\section*{Finite-element convergence across a copper--alumina laminate}

The first attempt below is wrong: it expects the full order of convergence from a mesh that does not follow the material interface. The Lax--Milgram theorem and C\'ea's lemma still hold; a best-approximation calculation on the element cut by the interface supplies the correct order and the size of the mistake.

\subsection*{Model and conventions}

A copper layer fills $0<x<a$ and an alumina layer fills $a<x<L$, with $L=0.6$ mm and $a=L/3$. Their conductivities are assumed to be $k_1=400$ W/(m\,K) and $k_2=30$ W/(m\,K), so all results belong to this model laminate. Conduction is steady and one-dimensional, obeys Fourier's law and meets no interface resistance. The face $x=0$ touches a heat sink, and a flux $q=2$ W/mm$^2$ enters at $x=L$. The temperature rise $u$ above the sink satisfies $(ku')'=0$, $u(0)=0$ and $k_2u'(L)=q$. We want the peak rise $u(L)=qR$ to within 0.02 K, where $R$ is the thermal resistance of unit area.

Let $V$ be the space of functions with a square-integrable derivative and $v(0)=0$. Multiplying the heat equation by $v\in V$ and integrating by parts gives
\begin{equation}\label{eq:weak}
B(u,v)=f(v),\qquad B(u,v)=\int_0^L k\,u'v'\,dx,\qquad f(v)=q\,v(L).
\end{equation}
We write $\|v\|_0$ for the $L^2$ norm, $\|v\|=\|v'\|_0$ for the norm of $V$, and $\|v\|_E=B(v,v)^{1/2}$ for the energy norm.

The subspace $V_h\subset V$ consists of continuous functions that are polynomials of degree at most $p$ on each of $N$ elements of length $h=L/N$. The Galerkin solution $u_h\in V_h$ satisfies \eqref{eq:weak} for all $v\in V_h$, with the integrals taken over the true $k(x)$. Its error is $e=u-u_h$, and its resistance is $R_h=u_h(L)/q$. Mesh $m$ has $N=4^m$ elements, and $R^{(m)}$ denotes its resistance for $p=1$. Since $4^m$ leaves remainder 1 on division by 3, the interface cuts one element of each such mesh, and the copper fraction of that element is $\theta=1/3$.

\subsection*{The wrong attempt}

The resistance error is controlled by the best approximation that the mesh offers:
\begin{equation}\label{eq:w1}
q^2(R-R_h)=\|e\|_E^2\le k_1\inf_{v_h\in V_h}\|u-v_h\|^2 .
\end{equation}
The temperature is smooth in each layer, so the attempt inserts the estimate for smooth functions, with $C$ independent of $h$:
\begin{equation}\label{eq:w2}
\inf_{v_h\in V_h}\|u-v_h\|\le C h^p\qquad\mbox{(wrong here).}
\end{equation}
For linear elements it therefore takes $R-R_h$ to be proportional to $h^2$, so that each fourfold refinement divides the error by 16. Meshes 1 and 2 give $R^{(1)}=11.35$ and $R^{(2)}=13.21$ mm$^2$\,K/W. Richardson extrapolation then yields
\begin{equation}\label{eq:w3}
R_{\rm ext}=R^{(2)}+\frac{R^{(2)}-R^{(1)}}{15}=13.34\ \mathrm{mm^2\,K/W}\qquad\mbox{(wrong).}
\end{equation}
The attempt reports a peak rise of 26.67 K. It puts the error of mesh 2 at 0.248 K and predicts 0.0155 K for mesh 3, so it declares 64 elements sufficient.

\subsection*{The symptom}

Solving on mesh 3 gives $R^{(3)}=13.68$ mm$^2$\,K/W, which exceeds the supposed limit $R_{\rm ext}$. The equality in \eqref{eq:w1} makes every $R_h$ a lower bound on $R$, so $R_{\rm ext}$ cannot be the answer. The three meshes also measure the order of convergence:
\begin{equation}
\log_4\frac{R^{(2)}-R^{(1)}}{R^{(3)}-R^{(2)}}=1.00,
\end{equation}
where the attempt used 2. Neither check needs the true solution.

In this laminate the true solution is available as well. The flux $ku'=q$ is constant, so the layers add in series:
\begin{equation}\label{eq:series}
R=\frac{a}{k_1}+\frac{L-a}{k_2}=13.83\ \mathrm{mm^2\,K/W}.
\end{equation}

\subsection*{The faulty line}

The fault is \eqref{eq:w2}, and its proof shows which premise is missing. On an element $K$, choose the polynomial $w$ of degree at most $p-1$ for which $u'-w$ and its first $p-1$ derivatives have zero mean. The Poincar\'e--Wirtinger inequality states that $\|y\|_{0,K}\le(h/\pi)\|y'\|_{0,K}$ if $y$ has a square-integrable derivative and either has zero mean or vanishes at both ends of $K$. Applying it $p$ times gives
\begin{equation}\label{eq:interp}
\|u'-w\|_{0,K}\le\left(\frac{h}{\pi}\right)^p\|u^{(p+1)}\|_{0,K}.
\end{equation}
This requires $u^{(p+1)}$ to be square-integrable across the whole element. At the interface the slope $u'=q/k$ jumps by the factor $k_1/k_2=13.3$, and
\begin{equation}
u''=q\left(\frac1{k_2}-\frac1{k_1}\right)\delta(x-a).
\end{equation}
A delta function is not square-integrable, so \eqref{eq:interp} does not apply to the cut element. The attempt checked smoothness in each layer, whereas the estimate needs smoothness in each element.

\subsection*{The mended derivation}

\paragraph{Existence and stability.}
Let $V$ be a real Hilbert space and $f$ a bounded linear functional with norm $\|f\|_*=\sup_{v\ne0}|f(v)|/\|v\|$. Let the bilinear form $B$ be bounded and coercive:
\begin{equation}
|B(v,w)|\le M\|v\|\,\|w\|,\qquad B(v,v)\ge c\|v\|^2,\qquad c>0.
\end{equation}
The Lax--Milgram theorem states that one and only one $u\in V$ satisfies $B(u,v)=f(v)$ for all $v\in V$, and that
\begin{equation}\label{eq:lm}
\|u\|\le\|f\|_*/c .
\end{equation}
To prove it, use the Riesz representation theorem to write $B(v,w)=\langle Av,w\rangle$ and $f(w)=\langle F,w\rangle$. With $\tau=c/M^2$,
\begin{equation}
\|v-\tau Av\|^2\le(1-2\tau c+\tau^2M^2)\|v\|^2=\left(1-\frac{c^2}{M^2}\right)\|v\|^2 .
\end{equation}
The map $v\mapsto v-\tau(Av-F)$ is therefore a contraction, and by Banach's theorem it has a unique fixed point, which solves $Au=F$. The chain $c\|u\|^2\le B(u,u)=f(u)\le\|f\|_*\|u\|$ gives \eqref{eq:lm}. The same proof holds in $V_h$, so $u_h$ exists and is unique.

For the laminate, $M=k_1$ and $c=k_2$. Writing $f(v)=q\int_0^L v'\,dx$ and using the Cauchy--Schwarz inequality gives $\|f\|_*=q\sqrt L$. The jump in $k$ thus violates none of the theorem's conditions.

\paragraph{Quasi-optimality.}
Subtracting the equations for $u$ and $u_h$ gives Galerkin orthogonality: $B(e,v_h)=0$ for all $v_h\in V_h$. Hence $c\|e\|^2\le B(e,e)=B(e,u-v_h)\le M\|e\|\,\|u-v_h\|$, which is C\'ea's lemma:
\begin{equation}\label{eq:cea}
\|e\|\le\frac Mc\inf_{v_h\in V_h}\|u-v_h\|.
\end{equation}
If $B$ is symmetric, as it is here, orthogonality also gives $\|u-v_h\|_E^2=\|e\|_E^2+\|u_h-v_h\|_E^2$. The Galerkin solution then minimises the energy error. Combining this with $c\|v\|^2\le\|v\|_E^2\le M\|v\|^2$ improves \eqref{eq:cea} to
\begin{equation}\label{eq:ceasym}
\|e\|\le\sqrt{\frac Mc}\,\inf_{v_h\in V_h}\|u-v_h\|.
\end{equation}
Moreover $\|e\|_E^2=B(u,e)=f(e)=q^2(R-R_h)$, which together with the minimum property proves \eqref{eq:w1}. These bounds compare $u_h$ with the best member of $V_h$; the power of $h$ must come from a separate approximation argument.

\paragraph{The cut element.}
The slope of a member of $V_h$ is a polynomial of degree at most $p-1$ in each element, with no continuity condition between elements. The energy error can therefore be minimised element by element. In an uncut element $u'$ is constant and is reproduced without error. In the cut element, introduce a local coordinate $0\le\xi\le1$ and write the trial slope as $q\,w(\xi)$. Then
\begin{equation}\label{eq:gp}
R-R_h=h\,g_p(\theta),\qquad g_p(\theta)=\min_w\int_0^1k\left(\frac1k-w\right)^2d\xi .
\end{equation}
A step is not a polynomial, so $g_p>0$ for $0<\theta<1$ and every $p$. At fixed $\theta$ the resistance error is therefore of first order, and the energy error $\|e\|_E=q\sqrt{h\,g_p}$ is of order $h^{1/2}$, whatever the degree.

For $p=1$, $w$ is a constant, and the minimum lies at $w=1/\bar k$ with $\bar k=\theta k_1+(1-\theta)k_2$. This gives
\begin{equation}\label{eq:g1}
g_1=\frac{\theta}{k_1}+\frac{1-\theta}{k_2}-\frac1{\bar k}
=\frac{\theta(1-\theta)(k_1-k_2)^2}{k_1k_2\bar k}.
\end{equation}
The cut element thus receives the resistance $h/\bar k$ of the arithmetic mean conductivity, which is smaller than its series resistance. For $p=2$, minimising over $w=w_0+w_1\xi$ with the moments $\mu_n=\int_0^1k\,\xi^n d\xi$ gives
\begin{equation}\label{eq:g2}
g_2=\frac{\theta}{k_1}+\frac{1-\theta}{k_2}-\frac{\mu_2-\mu_1+\mu_0/4}{\mu_0\mu_2-\mu_1^2}.
\end{equation}
At $\theta=1/3$ the values are $g_1=0.01653$ and $g_2=0.00517$ m\,K/W. Quadratic elements lower the coefficient and leave the order unchanged.

The temperature error is not confined to the cut element. Between that element and the heated face $e'=0$, so $e=q\,h\,g_p$ over a length $2(L-h)/3$ on our meshes. Consequently $\|e\|_0$ falls no faster than $h$.

C\'ea's lemma holds throughout. For $p=1$ the best approximation in $\|\cdot\|$ uses the mean of $u'$ over the cut element, while $u_h$ uses $q/\bar k$. Integrating the two squared slope errors gives
\begin{equation}
\frac{\|e\|}{\inf\|u-v_h\|}=\frac{\sqrt{\theta k_1^2+(1-\theta)k_2^2}}{\bar k}=1.51,
\end{equation}
below the bound $\sqrt{M/c}=3.65$ of \eqref{eq:ceasym}. The slow convergence comes from the space $V_h$, which has no kink at $x=a$.

\paragraph{Full order on an aligned mesh.}
Now place a node at $x=a$ by taking $N$ to be a multiple of 3. The piecewise linear $u$ then lies in $V_h$, and $e=0$. To obtain a nonzero error, add a heat source $s(x)$ that is smooth in each layer, so that $f$ gains the term $\int_0^L sv\,dx$.

Since $k$ is constant in each element, $u_h'$ is the least-squares polynomial fit to $u'$ there, and \eqref{eq:interp} bounds its error. The fit preserves the mean, so $e$ vanishes at every node, and the Poincar\'e--Wirtinger inequality supplies one more factor $h/\pi$ for $\|e\|_0$. With $|u|_{p+1}^2$ denoting the sum over both layers of $\int(u^{(p+1)})^2dx$,
\begin{equation}\label{eq:full}
\|e\|_E\le\sqrt M\left(\frac h\pi\right)^p|u|_{p+1},\qquad
\|e\|_0\le\left(\frac h\pi\right)^{p+1}|u|_{p+1}.
\end{equation}
For uniform $s$ and $p=1$, the error is a parabola in each element and $\|e\|_E^2=s^2h^2R/12$, so the order is attained.

The slowest thermal decay rate $\lambda$ converges at twice the energy order. Let $\gamma>0$ be the heat capacity per volume, constant in each layer, and put $(v,w)=\int_0^L\gamma vw\,dx$. By Rayleigh's principle, $\lambda$ is the minimum of $B(v,v)/(v,v)$ over $V$; its approximation $\lambda_h$ is the minimum over $V_h$. Let $\phi$ be the mode with $(\phi,\phi)=1$, let $\phi_h$ be its best approximation in energy, and put $\varepsilon=\|\phi-\phi_h\|_E$. Orthogonality gives $\lambda(\phi,\phi-\phi_h)=B(\phi,\phi-\phi_h)=\varepsilon^2$. Hence $(\phi_h,\phi_h)\ge1-2\varepsilon^2/\lambda$, while $B(\phi_h,\phi_h)\le\lambda$. For $2\varepsilon^2<\lambda$ it follows that
\begin{equation}
\lambda\le\lambda_h\le\frac{\lambda}{1-2\varepsilon^2/\lambda}.
\end{equation}
The mode is sinusoidal in each layer, so \eqref{eq:full} gives $\varepsilon=O(h^p)$ and $\lambda_h-\lambda=O(h^{2p})$ on the aligned mesh.

\paragraph{Re-entrant corners.}
Alignment need not restore the order if the solution is singular at a vertex. Take a two-dimensional region of uniform conductivity with a corner of interior angle $\pi<\omega<2\pi$, both faces being at the sink temperature. In polar coordinates, $u=r^\nu\sin\nu\varphi$ with $\nu=\pi/\omega$ solves Laplace's equation and vanishes on both faces. On an element of fixed shape and size $h$ at the vertex, rescaling $r$ by $h$ shows that the least squared gradient error is $h^{2\nu}$ times a constant. That constant is positive because $u$ is not a polynomial. For $\omega=3\pi/2$ the energy error of this solution therefore falls no faster than $h^{2/3}$, for every $p$.

\subsection*{The size of the error}

For the laminate without a source, \eqref{eq:series} gives a peak rise of 27.67 K. The wrong value of 26.67 K is too low by 0.99 K, or 3.6\,\%, which is 50 times the tolerance. The table compares the claimed errors in $u(L)$ with those from \eqref{eq:gp}, \eqref{eq:g1} and \eqref{eq:g2}.

\begin{center}
\begin{tabular}{ccccc}
\hline
$m$ & $N$ & claimed, $p=1$ (K) & true, $p=1$ (K) & true, $p=2$ (K)\\
\hline
2 & 16 & 0.24801 & 1.2400 & 0.3874\\
3 & 64 & 0.01550 & 0.3100 & 0.0968\\
4 & 256 & 0.00097 & 0.0775 & 0.0242\\
5 & 1024 & 0.00006 & 0.0194 & 0.0061\\
\hline
\end{tabular}
\end{center}

The attempt understates the error by a factor of 5 on mesh 2 and by a factor of 20 on mesh 3. With linear elements, the first mesh of the sequence that meets the tolerance has 1024 elements instead of 64.

The plot below shows the error in $u(L)$ against $N$ on logarithmic axes, for $q=2$ W/mm$^2$ and with the copper fraction held at $\theta=1/3$, its value on the meshes $N=4^m$. The true errors $q\,h\,g_p$ form parallel lines that fall as $1/N$, with quadratic elements lower by the constant factor 3.2. The claimed error falls as $1/N^2$ and is already below the tolerance of 0.02 K at $N=64$, where the true error of linear elements is still 0.31 K.

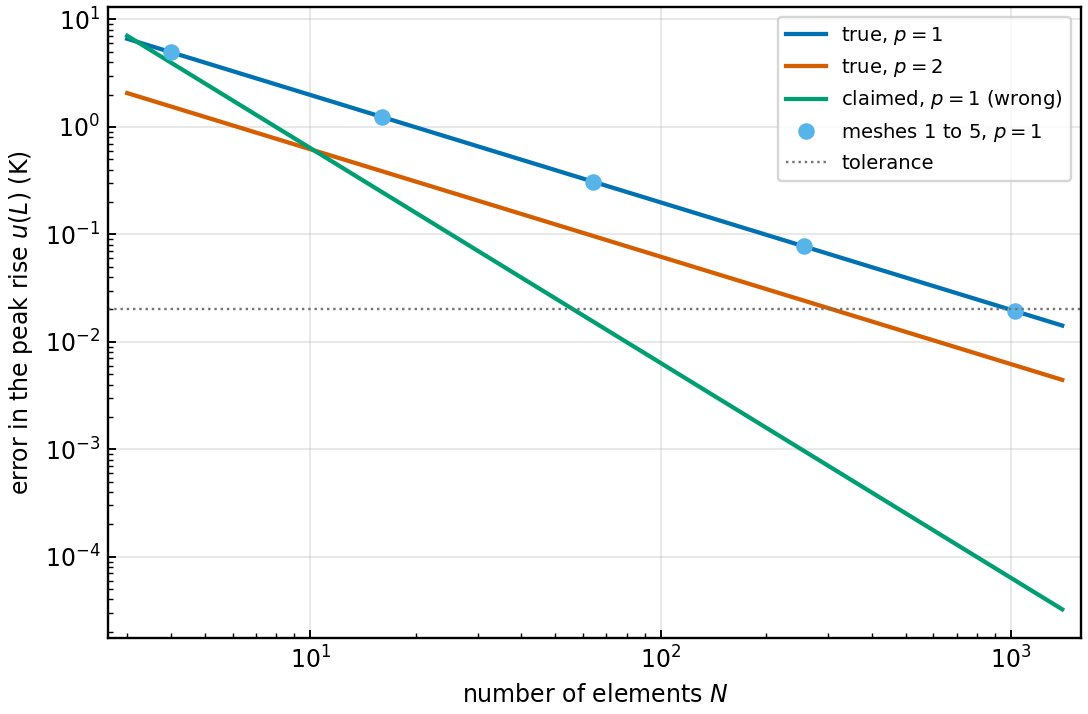

Since each fourfold refinement divides the error by 4, replacing the divisor 15 in \eqref{eq:w3} by 3 recovers $R$. This repair needs the same $\theta$ on both meshes. Halving $h$ makes $\theta$ alternate between $1/3$ and $2/3$: the error falls by a factor of 3.61 from 4 to 8 elements and by 1.11 from 8 to 16, so a single halving misrepresents the order.

Two other repairs need no extrapolation. Giving the cut linear element the harmonic mean conductivity $[\theta/k_1+(1-\theta)/k_2]^{-1}$ restores its series resistance, and with it $R_h=R$. Placing a node on the interface puts $u$ in $V_h$, so that three equal linear elements return the full peak rise of 27.67 K.